AUTOCATALYTIC THRESHOLD IN METAL-ALKOXIDE OXIDE DEPOSITION

Water turns a metal alkoxide into oxide and alcohol. Alcohol that dehydrates gives water back. If more water returns than was spent, a small seed of water can multiply, while the gas flow carries water out. This guide derives the condition under which multiplication wins, and the alkoxide level at which the reactor then settles. Cover the lines below each "Predict" until you have written your own answer.

1. PREMISES AND SYMBOLS

The alkoxide is M(OR)ₘ: one metal atom M with m alkoxy groups OR. The model rests on six premises.

(a) The reactor is perfectly stirred, so the outgoing gas has the same composition as the gas inside.

(b) Temperature, pressure and volume are constant. The reactants are so dilute in a carrier gas that the reactions leave the volume flow unchanged. The residence time τ is the reactor volume divided by the volume flow at reactor conditions.

(c) The feed brings alkoxide at number density A₀, referred to reactor temperature and pressure. The densities inside are A for alkoxide and w for water.

(d) Hydrolysis converts alkoxide molecules to oxide at the rate k A w per unit volume and time. One event means one alkoxide molecule fully converted. The constant k does not change with time.

(e) A fraction φ of the alcohol dehydrates at once to alkene and water. The rest leaves the reactor as alcohol.

(f) No other reaction consumes alkoxide, and water has no other source or sink than hydrolysis, dehydration and flow.

"Growth" here means oxide formation per unit reactor volume. If every oxide unit ends in the film, multiplying this rate by the reactor volume and dividing by the coated area gives the mean growth flux.

2. COUNT THE WATER

Full hydrolysis reads

M(OR)ₘ + (m/2) H₂O → MO₍ₘ/₂₎ + m ROH.

The left side has m + m/2 oxygen atoms. The right side has m/2 in the oxide and m in the alcohol, so the equation balances.

Predict: how many water molecules does one event add to the gas, once the prompt dehydration is included?

Hydrolysis removes m/2 molecules. Of the m alcohol molecules formed, φm dehydrate, and each returns one water molecule. The net gain per event is therefore

b = φm − m/2 = m(φ − 1/2).     (1)

Check this on titanium isopropoxide, Ti(OC₃H₇)₄, with m = 4. The overall change per event is

Ti(OC₃H₇)₄ → TiO₂ + 4φ C₃H₆ + 4(1 − φ) C₃H₇OH + (4φ − 2) H₂O.

The oxygen on the right is 2 + 4(1 − φ) + (4φ − 2) = 4, as on the left. The carbon is 12φ + 12(1 − φ) = 12, also as on the left. A negative coefficient of water, which occurs for φ < 1/2, means that water must be supplied.

Equation (1) already gives a first requirement. For φ = 1/2 the water spent is just replaced, and for smaller φ each event lowers the amount of water. Multiplication needs φ > 1/2.

3. WRITE THE TWO BALANCES

For a seed, start with a single dose of water: some water is present at time zero, and the feed brings none afterwards.

Predict: which terms change A, and which change w?

Flow brings alkoxide in at the rate A₀/τ and takes it out at A/τ. Hydrolysis removes k A w. Flow takes water out at w/τ, and each hydrolysis event adds b. Hence

dA/dt = (A₀ − A)/τ − k A w,     (2)
dw/dt = −w/τ + b k A w.     (3)

Both terms of (3) are proportional to w. A reactor with no water at all therefore stays without water, and growth has to be started by a seed.

4. FOLLOW A TRACE OF WATER

Let the reactor be filled with unreacted feed gas, A = A₀, and add a trace of water.

Predict: does the trace grow or decay at first?

To first order in the small quantity w, the density A in (3) can be replaced by A₀, because A − A₀ is itself of first order in w and its product with w is of second order. Then

dw/dt = (b k A₀ − 1/τ) w = (Λ − 1) w/τ,     (4)

with the dimensionless number

Λ = b k A₀ τ = m(φ − 1/2) k A₀ τ.     (5)

The trace grows exponentially if Λ > 1 and decays exponentially if Λ < 1. The number Λ has a direct reading. In unreacted feed gas, one water molecule takes part in hydrolysis at a rate that yields k A₀ τ events per residence time. Each event has a net gain of b. The product is the net number of water molecules gained per water molecule in one residence time, while flow removes water at a rate of one per water molecule in the same time.

Equation (4) describes the first moments. Whether growth is sustained depends on what happens after the alkoxide has begun to run down.

5. FIND THE STEADY STATES

Set both time derivatives to zero. Equation (3) becomes

w (b k A − 1/τ) = 0.     (6)

Predict: how many solutions does this allow?

One factor or the other must vanish, so there are two.

First, w = 0. Then (2) gives A = A₀. The feed passes through unreacted and no oxide forms. Call this the idle state.

Second, b k A = 1/τ, which gives

A = 1/(b k τ) = 1/[m(φ − 1/2) k τ] = A₀/Λ.     (7)

To obtain the water density, add b times (2) to (3). The hydrolysis terms cancel, and the steady state obeys

0 = b(A₀ − A)/τ − w/τ, so w = b(A₀ − A) = bA₀(1 − 1/Λ).     (8)

Call this the active state. With b > 0, its water density is positive if and only if Λ > 1. For Λ = 1 the two states coincide. For b < 0, equation (7) would require a negative alkoxide density, and for b = 0 the second factor in (6) cannot vanish. An active state thus exists exactly when Λ > 1.

Predict: if A₀ is raised in a reactor that is already active, with k, τ, m and φ fixed, what happens to the alkoxide density in the exhaust?

It stays the same, because A₀ does not appear in (7). By (8), the added alkoxide is converted, and it raises the water level.

6. PROVE THAT THE REACTOR GETS THERE

A steady state need not be reached. The next steps solve the time dependence for every starting condition with some water present.

Measure time in residence times and scale the densities:

s = t/τ,  a = A/A₀,  x = k τ w.

Multiply (2) by τ/A₀ and (3) by kτ². The result is

da/ds = 1 − a − a x,     (9)
dx/ds = −x + Λ a x.     (10)

Predict: which combination of a and x removes the product a x?

Add Λ times (9) to (10). With σ = x + Λa,

dσ/ds = Λ − Λa − x = Λ − σ.     (11)

This linear equation has the solution

σ = Λ + c e^(−s),  c = xᵢ + Λaᵢ − Λ,     (12)

where the index i marks initial values. Now replace Λa in (10) by σ − x:

dx/ds = x (Λ − 1 + c e^(−s) − x).     (13)

One unknown is left, but the equation is quadratic in it.

Predict: which substitution makes (13) linear?

Use u = 1/x. Then du/ds = −(dx/ds)/x², and (13) becomes

du/ds = −(Λ − 1 + c e^(−s)) u + 1.     (14)

Define the function

E(s) = exp[(Λ − 1)s + c(1 − e^(−s))],     (15)

which has E(0) = 1 and dE/ds = (Λ − 1 + c e^(−s)) E. Multiply (14) by E and move the first term on the right to the left. The left side is then d(Eu)/ds, and the right side is E. Integration from 0 to s gives E u = 1/xᵢ + J(s), where J(s) is the integral of E from 0 to s. Therefore

x(s) = xᵢ E(s) / [1 + xᵢ J(s)].     (16)

Predict: what does (16) give at long times for Λ below, at and above 1?

Case Λ < 1. The term c(1 − e^(−s)) stays bounded, so E tends to zero. The denominator is at least 1. Hence x tends to zero.

Case Λ = 1. Now E = exp[c(1 − e^(−s))] stays between two positive bounds, namely 1 and e^c. The numerator is bounded, while J grows without limit. Again x tends to zero.

Case Λ > 1. Both E and J grow without limit. By l'Hôpital's rule, the limit of (16) is that of (dE/ds)/E, so

x → Λ − 1.     (17)

Since w = x/(kτ) and 1/(kτ) = bA₀/Λ, this is the water density of (8). From (12), Λa = σ − x tends to Λ − (Λ − 1) = 1, which is the alkoxide density of (7).

In the first two cases the alkoxide returns to the feed value. To see this, let d = 1 − a, so that (9) reads dd/ds = −d + a x. Since da/ds ≤ 1 − a, the value of a never exceeds the larger of aᵢ and 1. The driving term a x thus tends to zero with x, and d follows it to zero.

This proves the threshold. Under the premises, a single dose of water leads to lasting growth if and only if

m(φ − 1/2) k A₀ τ > 1.     (18)

The size of the dose does not enter (18). It changes the path, through xᵢ and c, but not the final state.

7. ADD A STEADY TRACE IN THE FEED

Suppose the feed also carries water at a density w_f. Write x_f = kτw_f. Equation (9) is unchanged, and (10) gains the term x_f:

dx/ds = x_f − x + Λ a x.     (19)

Let the reactor start filled with feed gas, a = 1 and x = x_f.

Predict: what happens to σ?

Equation (11) becomes dσ/ds = Λ + x_f − σ. The starting value is σ = Λ + x_f, so σ stays there. With Λa = Λ + x_f − x, equation (19) turns into

dx/ds = x_f + (Λ − 1 + x_f)x − x².     (20)

The right side vanishes at two values whose product is −x_f. One is negative and one is positive. The positive one is

x = [B + √(B² + 4x_f)]/2,  B = Λ − 1 + x_f.     (21)

For positive x the right side of (20) is positive below this value and negative above it, so the reactor approaches it. From (9), the steady alkoxide density and the converted fraction of the feed are

A = A₀/(1 + x),  X = 1 − A/A₀ = x/(1 + x).     (22)

Now let the trace become ever smaller. The square root tends to |Λ − 1|, and

x → (Λ − 1 + |Λ − 1|)/2.     (23)

This is Λ − 1 above threshold and zero at or below it. The steady trace has the same threshold as the single dose.

Predict: what does a small steady trace do below threshold?

Multiply the numerator and denominator of (21) by √(B² + 4x_f) − B:

x = 2x_f / [√(B² + 4x_f) − B].     (24)

For Λ < 1 and x_f → 0, the bracket tends to 2(1 − Λ). Hence

x/x_f → 1/(1 − Λ).     (25)

Oxide still forms, but in proportion to the supplied water. The factor in (25) is the ratio of the water density in the reactor to that in the feed, and it grows without limit as Λ approaches 1 from below. At Λ = 1, B = x_f, and (21) gives x/√x_f → 1. Above threshold, x stays finite when the trace vanishes. That difference is the meaning of sustained growth.

8. CHOOSE THE RESIDENCE TIME

Return to the limit of a vanishing trace. In the active state, oxide forms at the rate

r = (A₀ − A)/τ = (A₀/τ)(1 − 1/Λ).     (26)

Predict: with A₀, k and b fixed, does a longer residence time raise r without end?

Two effects compete. A longer stay converts a larger fraction, but less alkoxide enters per unit time. Insert τ = Λ/(b k A₀):

r = b k A₀² (1/Λ − 1/Λ²).     (27)

The derivative of the bracket with respect to Λ is (2 − Λ)/Λ³. It is positive for Λ < 2 and negative for Λ > 2. The rate is greatest at Λ = 2, where the residence time is twice its threshold value and r = b k A₀²/4. Half the alkoxide is converted there.

The threshold can also be solved for the other controls:

τ > τ_c = 1/(b k A₀), with b > 0,     (28)
φ > φ_c = 1/2 + 1/(m k A₀ τ).     (29)

Since φ cannot exceed 1, condition (29) can be met only if k A₀ τ > 2/m.

9. NUMERICAL ILLUSTRATION: TITANIUM DIOXIDE FROM TITANIUM ISOPROPOXIDE

Take a stirred reactor at T = 673 K. The feed contains titanium isopropoxide, m = 4, at a partial pressure of 10 Pa, diluted in nitrogen. It also carries 0.001 water molecules per alkoxide molecule. Two parameters are assumed: the hydrolysis constant k = 2 × 10⁻¹⁵ cm³/s and the prompt dehydration fraction φ = 0.8. The results below belong to this model.

Predict before calculating: will the reactor be active at a residence time of 1 s, and will it be active at 0.25 s?

The ideal-gas law, with k_B the Boltzmann constant, gives the feed density

A₀ = p/(k_B T) = 1.08 × 10¹⁵ cm⁻³.

The net water gain per event is b = 4(φ − 1/2) = 1.2. The threshold residence time follows from (28):

τ_c = 1/(b k A₀) = 0.387 s.

The longer residence time lies above this value and the shorter one below it. Equations (5), (21) and (22) give the two steady states with the water trace included:

Residence time 1 s:
Λ = 2.58
x_f = 0.00215
x = 1.59
converted fraction X = 61.3 %

Residence time 0.25 s:
Λ = 0.646
x_f = 5.38 × 10⁻⁴
x = 0.00151
converted fraction X = 0.151 %

The converted fraction is more than a hundred times larger in the first case, although the residence times differ by a factor of 4. In the second case the growth depends on the supplied trace.

The plot below shows the steady converted fraction X against the residence time for a vanishing trace and for three ratios of water to alkoxide in the feed, with T = 673 K, p = 10 Pa, k = 2 × 10⁻¹⁵ cm³/s and φ = 0.8 held fixed. For a vanishing trace, X is zero up to τ_c and rises from there with a kink. More water in the feed rounds off the kink and raises the conversion below the threshold.

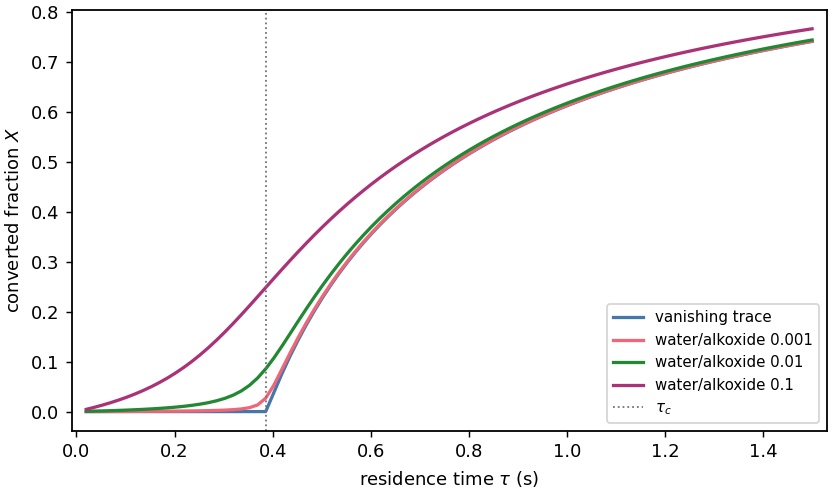

For a vanishing trace at τ = 1 s, equations (7) and (8) give

A = 1/[4(φ − 1/2) k τ] = 4.17 × 10¹⁴ cm⁻³,
w = b(A₀ − A) = 7.91 × 10¹⁴ cm⁻³.

By (4), a small dose of water in unreacted feed gas at this residence time first grows by a factor e in τ/(Λ − 1) = 0.632 s. By (29), the dehydration fraction has to exceed φ_c = 0.616 to sustain growth, and the assumed value does. By (27), the oxide formation rate of this model would be greatest at a residence time of 2τ_c = 0.774 s.